Dear colleague,

The autoionisation width of the $2s2p\,{}^1P$ state of a two-electron ion tends to a constant, in hartree, as the nuclear charge $Z$ grows, while the energy of the ejected electron grows as $Z^2$. I derive this from complex-scaled perturbation theory and evaluate the constant. I then solve a model with one level and one continuum in closed form, with numbers for your case, Be$^{2+}$, where $Z=4$.

\paragraph{The embedded level.}
I use atomic units and the nonrelativistic Hamiltonian, with a fixed point nucleus and no coupling to radiation. A resonance energy is written $E_r-i\Gamma/2$, so that $\Gamma$ is the full width and $\hbar/\Gamma$ the lifetime. Measuring lengths in units of $1/Z$ bohr gives
\begin{equation}
H=Z^2(H_0+\lambda V),\qquad
H_0=\sum_{j=1}^{2}\Bigl(-\frac12\nabla_j^2-\frac1{r_j}\Bigr),\qquad
V=\frac1{r_{12}},\qquad \lambda=\frac1Z .
\end{equation}
Neither $H_0$ nor $V$ contains $Z$, which I treat as a continuous parameter. Both conserve spin, orbital angular momentum and parity, so I work in the odd-parity ${}^1P$ sector with $M_L=0$.

The bound levels of $H_0$ are $-1/(2n_1^2)-1/(2n_2^2)$, and its one-electron continua start at the thresholds $-1/(2n^2)$. The level $E_0=-1/4$ requires $n_1=n_2=2$. Of the configurations $2s^2$, $2s2p$ and $2p^2$, just $2s2p$ has odd parity, so $E_0$ is nondegenerate in our sector. It lies above the threshold $-1/2$ and below the threshold $-1/8$. One channel is therefore open, $1s\,\varepsilon p$, with electron energy $\varepsilon_0=1/4$ and wave number $k=\sqrt{2\varepsilon_0}=1/\sqrt2$. The spatial functions of the level and of this channel are
\begin{equation}
\phi=\frac{2s(1)\,2p(2)+2p(1)\,2s(2)}{\sqrt2},\qquad
\psi_\varepsilon=\frac{1s(1)\,\varepsilon p(2)+\varepsilon p(1)\,1s(2)}{\sqrt2},
\end{equation}
both real, with the energy normalisation $\langle\psi_\varepsilon|\psi_{\varepsilon'}\rangle=\delta(\varepsilon-\varepsilon')$.

\paragraph{Complex scaling and the general result.}
To separate $E_0$ from the continuum, replace each $\mathbf r_j$ by $e^{i\theta}\mathbf r_j$, with $0<\theta<\pi/4$:
\begin{equation}
H_0(\theta)=\sum_{j=1}^{2}\Bigl(-\frac{e^{-2i\theta}}2\nabla_j^2-\frac{e^{-i\theta}}{r_j}\Bigr),\qquad
V(\theta)=e^{-i\theta}V .
\end{equation}
Coulomb potentials are dilation analytic, so the Balslev--Combes theorem applies. The bound levels and thresholds of $H_0$ stay in place, and each continuum turns about its threshold into the lower half-plane through the angle $2\theta$. The open continuum now passes $E_0$ at the distance $\varepsilon_0\sin2\theta$, and $E_0$ has become an isolated simple eigenvalue.

By Hardy's inequality, $V$ is bounded relative to the kinetic energy, and hence $V(\theta)$ is bounded relative to $H_0(\theta)$. The Kato--Rellich theorem of analytic perturbation theory then gives an eigenvalue of $H_0(\theta)+\lambda V(\theta)$ whose Rayleigh--Schr\"odinger series
\begin{equation}
E(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\lambda^3E_3+\cdots
\end{equation}
converges for $|\lambda|$ below some positive radius $\lambda_*$. This eigenvalue is analytic in $\theta$, and an imaginary change of $\theta$ is a unitary dilation, so it does not depend on $\theta$. I take $Z^2E(1/Z)$ as the definition of the resonance energy.

Matrix elements between scaled functions are taken without complex conjugation, so that their radial contours can be rotated back to the real axis. This gives $E_1=\langle\phi|V|\phi\rangle$, which is real and contributes no width. For the second order, define for $\operatorname{Im}\zeta>0$
\begin{equation}
K(\zeta)=\langle\phi|V(\zeta-H_0)^{-1}V|\phi\rangle-\frac{E_1^2}{\zeta-E_0}.
\end{equation}
Rotating the contours leaves $K$ unchanged and replaces $\phi$, $V$ and $H_0$ by their scaled forms. In the scaled form the subtraction removes the isolated pole at $E_0$, so $K$ is analytic there, and its value is the Rayleigh--Schr\"odinger coefficient $E_2$. We may therefore compute $E_2$ as the limit $K(E_0+i0)$ of the unscaled expression.

In the spectral decomposition of $H_0$, the other bound levels and the closed channels contribute real terms to this limit. The open channel contributes
\begin{equation}
\int_0^\infty\frac{|\langle\phi|V|\psi_\varepsilon\rangle|^2}{\varepsilon_0-\varepsilon+i0}\,d\varepsilon .
\end{equation}
The Sokhotski--Plemelj formula, $\operatorname{Im}(y+i0)^{-1}=-\pi\delta(y)$, gives
\begin{equation}\label{eq:golden}
-2\operatorname{Im}E_2=2\pi\,|\langle\phi|V|\psi_{\varepsilon_0}\rangle|^2\equiv\Gamma_0 .
\end{equation}
The factor $Z^2$ in $H$ cancels the $\lambda^2$ of the second order. For $Z>1/\lambda_*$ the width in hartree is thus
\begin{equation}\label{eq:general}
\Gamma(Z)=-2Z^2\operatorname{Im}E(1/Z)=\Gamma_0-\frac{2\operatorname{Im}E_3}{Z}+O(Z^{-2}),
\end{equation}
which tends to the $Z$-independent constant $\Gamma_0$.

\paragraph{The value of the constant.}
The reduced radial functions of $H_0$ are
\begin{equation}
P_{1s}=2re^{-r},\qquad
P_{2s}=\frac{r}{\sqrt2}\Bigl(1-\frac r2\Bigr)e^{-r/2},\qquad
P_{2p}=\frac{r^2e^{-r/2}}{2\sqrt6},
\end{equation}
and, for the energy-normalised $p$ wave at $\varepsilon_0$,
\begin{equation}
P_\varepsilon=Nr^2e^{-ikr}\,{}_1F_1\Bigl(2+\frac ik;4;2ikr\Bigr),\qquad
N^2=\frac{4(1+k^2)}{9\,(1-e^{-2\pi/k})}.
\end{equation}
The multipole expansion of $1/r_{12}$ leaves a direct monopole term and an exchange dipole term. The latter has the angular factor $1/3$ and enters with a plus sign for the singlet:
\begin{equation}
\langle\phi|V|\psi_{\varepsilon_0}\rangle=D+\frac X3,\qquad
D=\int_0^\infty P_{2p}Y_0P_\varepsilon\,dr,\qquad
X=\int_0^\infty P_{2s}Y_1P_\varepsilon\,dr .
\end{equation}
With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$, the two potentials are
\begin{align}
Y_0&=\int_0^\infty\frac{P_{1s}P_{2s}}{r_>}\,dr'=\frac{2\sqrt2}{27}(2+3r)e^{-3r/2},\\
Y_1&=\int_0^\infty\frac{r_<P_{1s}P_{2p}}{r_>^2}\,dr'
=\frac{2^8}{3^4\sqrt6\,r^2}\Bigl[1-e^{-3r/2}\Bigl(1+\frac{3r}2+\frac{9r^2}8+\frac{27r^3}{64}\Bigr)\Bigr].
\end{align}
Both $D$ and $X$ reduce to the integrals $I_n(s)=N^{-1}\int_0^\infty r^ne^{-sr}P_\varepsilon\,dr$. The Laplace transform of the confluent hypergeometric function gives
\begin{equation}
I_1=\frac{6\,G(s)}{(s^2+k^2)^2},\qquad
G(s)=\exp\Bigl(-\frac2k\arctan\frac ks\Bigr),
\end{equation}
and higher indices follow from $I_{n+1}=-dI_n/ds$. Multiplying the radial equation $P_\varepsilon''+(k^2+2/r-2/r^2)P_\varepsilon=0$ by $re^{-sr}$ and integrating by parts gives $I_{-1}+(s-1)I_0=(s^2+k^2)I_1/2$. At $s=2$ these relations yield $I_2=4I_1/3$, $I_3=56I_1/27$ and $I_{-1}+I_0=9I_1/4$; at $s=1/2$ they yield $I_{-1}-I_0/2=3I_1/8$. Hence
\begin{align}
D&=\frac{N}{27\sqrt3}\bigl[2I_2+3I_3\bigr]_{s=2}=\frac{5\cdot2^7N}{3^8\sqrt3}\,G(2),\\
X&=\frac{2^7N}{3^4\sqrt3}\Bigl\{\Bigl[I_{-1}-\frac{I_0}2\Bigr]_{s=1/2}
-\Bigl[I_{-1}+I_0+\frac{3I_1}8-\frac{9I_2}{64}-\frac{27I_3}{2^7}\Bigr]_{s=2}\Bigr\}\nonumber\\
&=\frac{2^9N}{3^4\sqrt3}\Bigl[G(1/2)-\frac4{27}G(2)\Bigr].
\end{align}
Numerically $D=0.01759$ and $X=0.03103$. Equation~\eqref{eq:golden} becomes
\begin{equation}\label{eq:const}
\Gamma_0=\frac{2^{20}\pi}{3^{18}}\,
\frac{\bigl[27\,G(1/2)-\frac{11}4G(2)\bigr]^2}{1-e^{-2\sqrt2\,\pi}},
\end{equation}
which is 0.004901 hartree, or 133.36 meV.

\paragraph{The smallest model.}
A finite Hermitian matrix has real eigenvalues, so a width requires a continuum as well as a level. I keep one of each and measure energies from the threshold. The model Hamiltonian is $Z^2h$, with $\lambda=1/Z$ as before and
\begin{equation}
h=\varepsilon_0|\phi\rangle\langle\phi|+\int_0^\infty\varepsilon\,|\varepsilon\rangle\langle\varepsilon|\,d\varepsilon
+\lambda\int_0^\infty v(\varepsilon)\bigl(|\phi\rangle\langle\varepsilon|+|\varepsilon\rangle\langle\phi|\bigr)d\varepsilon .
\end{equation}
The continuum states are again energy normalised. For the real coupling $v$ I assume the shape
\begin{equation}\label{eq:shape}
v(\varepsilon)^2=\frac{\Gamma_0}{2\pi}\,\frac{32\sqrt x}{x^2+6x+25},\qquad x=\frac{\varepsilon}{\varepsilon_0}.
\end{equation}
At $x=1$ the second fraction equals one, so the model shares with the ion both $\varepsilon_0$ and the coupling at that energy. The coefficients in the denominator are chosen so that the eigenvalue follows from a fourth root. Since $v^2$ is integrable, the perturbation is bounded.

Complex scaling multiplies the continuum energies by $e^{-2i\theta}$ and turns the coupling into $v_\theta(\varepsilon)=e^{-i\theta}v(\varepsilon e^{-2i\theta})$. The poles of $v^2$, at $x=-3\pm4i$, lie outside the sector swept by this rotation. An eigenvector with eigenvalue $z$, level amplitude $b$ and continuum amplitude $f(\varepsilon)$ obeys
\begin{equation}
(z-\varepsilon_0)\,b=\lambda\int_0^\infty v_\theta f\,d\varepsilon,\qquad
(z-\varepsilon e^{-2i\theta})\,f=\lambda v_\theta\,b .
\end{equation}
Eliminating $f$ leaves
\begin{equation}\label{eq:pole}
z-\varepsilon_0=\lambda^2\Sigma(z),\qquad
\Sigma(z)=\int_0^\infty\frac{v_\theta(\varepsilon)^2}{z-\varepsilon e^{-2i\theta}}\,d\varepsilon .
\end{equation}

For $\operatorname{Im}z>0$ the contour can be rotated back. Put $z=\varepsilon_0p^2$ with $\operatorname{Im}p>0$, and $\varepsilon=\varepsilon_0q^2$. The integrand is then even in $q$, and the residues at $q=p$ and $q=\pm1+2i$ give
\begin{equation}\label{eq:sigma}
\Sigma=\frac{32\,\Gamma_0}{\pi}\int_0^\infty\frac{q^2\,dq}{(q^4+6q^2+25)(p^2-q^2)}
=-\frac{4\Gamma_0}{(2-ip)^2+1}.
\end{equation}
The scaled integral in Eq.~\eqref{eq:pole} is analytic away from the rotated continuum, so the last expression also represents it for $-\theta<\arg p\le0$.

Introduce $u=\lambda^2\Gamma_0/\varepsilon_0$. Equation~\eqref{eq:pole} becomes $(p^2-1)[(2-ip)^2+1]=-4u$, whose left side equals $-(1-ip)^4-4$. Therefore
\begin{equation}
(1-ip)^4=-4(1-u).
\end{equation}
The root that starts from $p=1$ at $u=0$ is $p=w-i(1-w)$, with $w=(1-u)^{1/4}$, and the eigenvalue is
\begin{equation}\label{eq:z}
z=\varepsilon_0\bigl[\,2w-1-2i\,w(1-w)\bigr].
\end{equation}
It does not contain $\theta$. It lies between the real axis and the rotated continuum when $\tan\theta>(1-w)/w$, a condition that an angle below $\pi/4$ can meet for $0<u<15/16$.

\paragraph{Comparison with the general statement.}
First, the perturbation series converges. The eigenvalue \eqref{eq:z} is a linear combination of a constant, $(1-u)^{1/4}$ and $(1-u)^{1/2}$. Its expansion consists of binomial series, which converge for $|u|<1$ and are limited by the branch point at $u=1$. The model's radius of convergence in $\lambda$ is thus $\sqrt{\varepsilon_0/\Gamma_0}=7.14$. Its series converges for $Z>0.140$, which includes the charge of Be$^{2+}$.

Second, the term linear in $u$ gives
\begin{equation}
E_2=-\frac{1+i}{2}\,\Gamma_0=\Sigma(\varepsilon_0),\qquad
-2\operatorname{Im}E_2=\Gamma_0=2\pi v(\varepsilon_0)^2,
\end{equation}
in agreement with Eq.~\eqref{eq:golden}. Numerical integration of $\Sigma(\varepsilon_0)$ along the rotated continuum, where the denominator does not vanish, gives $-2\operatorname{Im}E_2/\Gamma_0=1.000000$ at $\theta=0.5$ rad and $1.000000$ at $\theta=0.7$ rad.

Third, the model's width in hartree is $\Gamma=4Z^2\varepsilon_0w(1-w)$. Using $1-w^4=u=\Gamma_0/(\varepsilon_0Z^2)$, we obtain
\begin{equation}\label{eq:width}
\frac{\Gamma}{\Gamma_0}=\frac{4w}{(1+w)(1+w^2)}=1+\frac u8+\frac{u^2}{32}+\cdots ,
\end{equation}
which tends to one as $Z\to\infty$, as Eq.~\eqref{eq:general} requires. The table compares the closed form with its first two terms; the fractional charge serves to display a stronger coupling.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Z$ & $u$ & $\Gamma/\Gamma_0$ & $1+u/8$ & $\Gamma$ (meV)\\
\hline
0.25 & 0.313668 & 1.042396 & 1.039208 & 139.02\\
1 & 0.019604 & 1.002463 & 1.002451 & 133.69\\
2 & 0.004901 & 1.000613 & 1.000613 & 133.45\\
4 & 0.001225 & 1.000153 & 1.000153 & 133.38\\
$\infty$ & 0 & 1 & 1 & 133.36\\
\hline
\end{tabular}
\end{center}

At the charge of Be$^{2+}$ the model has an electron energy $Z^2\operatorname{Re}z$ of 108.8 eV, a width of 133.38 meV and a lifetime of 4.93 fs. These numbers rest on the assumed coupling \eqref{eq:shape} and are the model's.

The closed form \eqref{eq:width} and its first two terms, $1+u/8$, are compared in the figure as functions of $Z$, with $\varepsilon_0=1/4$ and $\Gamma_0=0.004901$ hartree held fixed. They separate visibly only at fractional charges, where the closed form passes through a maximum that the two terms miss. From $Z=1$ upwards both lie close to the limit $\Gamma=\Gamma_0$, and at the charge of Be$^{2+}$ the model's width exceeds it by only 0.015 per cent.

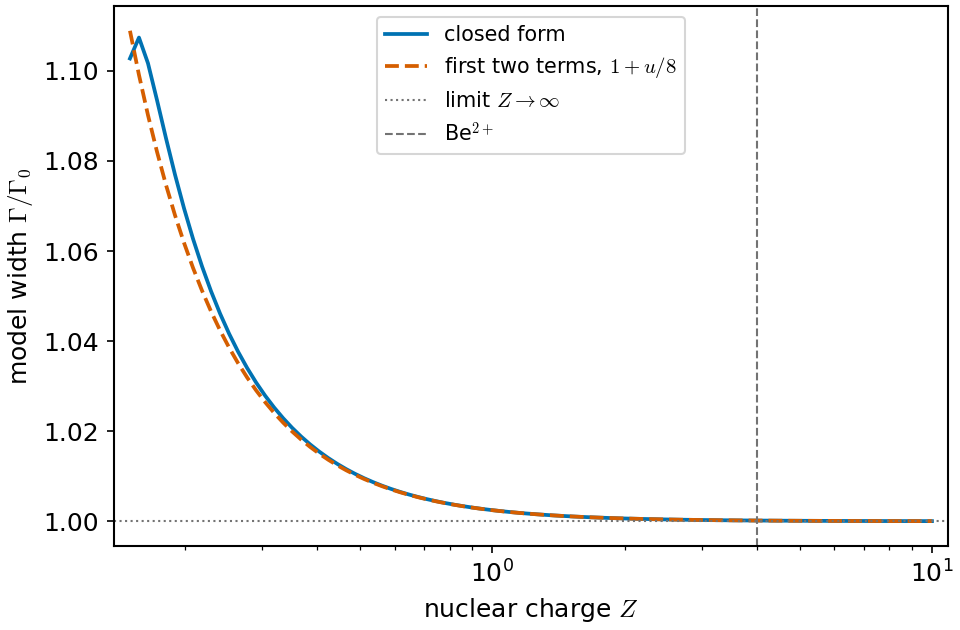

\paragraph{What carries over to the ion.}
The model's width has no $1/Z$ term because reversing the sign of $|\phi\rangle$ turns $\lambda$ into $-\lambda$, so its eigenvalue is even in $\lambda$. The Coulomb repulsion lacks this symmetry, since its diagonal element $E_1$ is positive. To see the consequence, add a real term $\lambda d\,|\phi\rangle\langle\phi|$ to $h$. The eigenvalue equation becomes $z-\varepsilon_0=\lambda d+\lambda^2\Sigma(z)$. Iteration leaves $E_2$ unchanged and gives, with Eq.~\eqref{eq:sigma},
\begin{equation}
E_3=d\,\Sigma'(\varepsilon_0)=\frac{(2-i)\,\Gamma_0\,d}{8\varepsilon_0},\qquad
\Gamma=\Gamma_0\Bigl[1+\frac{d}{4\varepsilon_0Z}+O(Z^{-2})\Bigr].
\end{equation}
The $1/Z$ term thus depends on a diagonal element and on the slope of the coupling, neither of which enters $\Gamma_0$. The correction in Eq.~\eqref{eq:width} is consequently no error estimate for the width of Be$^{2+}$, and applying the series \eqref{eq:general} to that ion needs the further premise $\lambda_*>1/4$.

For your comparison along the isoelectronic sequence, the results that do not rest on the model are two limits of the nonrelativistic Hamiltonian. The width of $2s2p\,{}^1P$ tends to the constant \eqref{eq:const}, 133.4 meV. The electron energy is $Z^2\varepsilon_0+O(Z)$, so $Z^2$ times the ratio of width to electron energy tends to $\Gamma_0/\varepsilon_0=0.0196$.

With best regards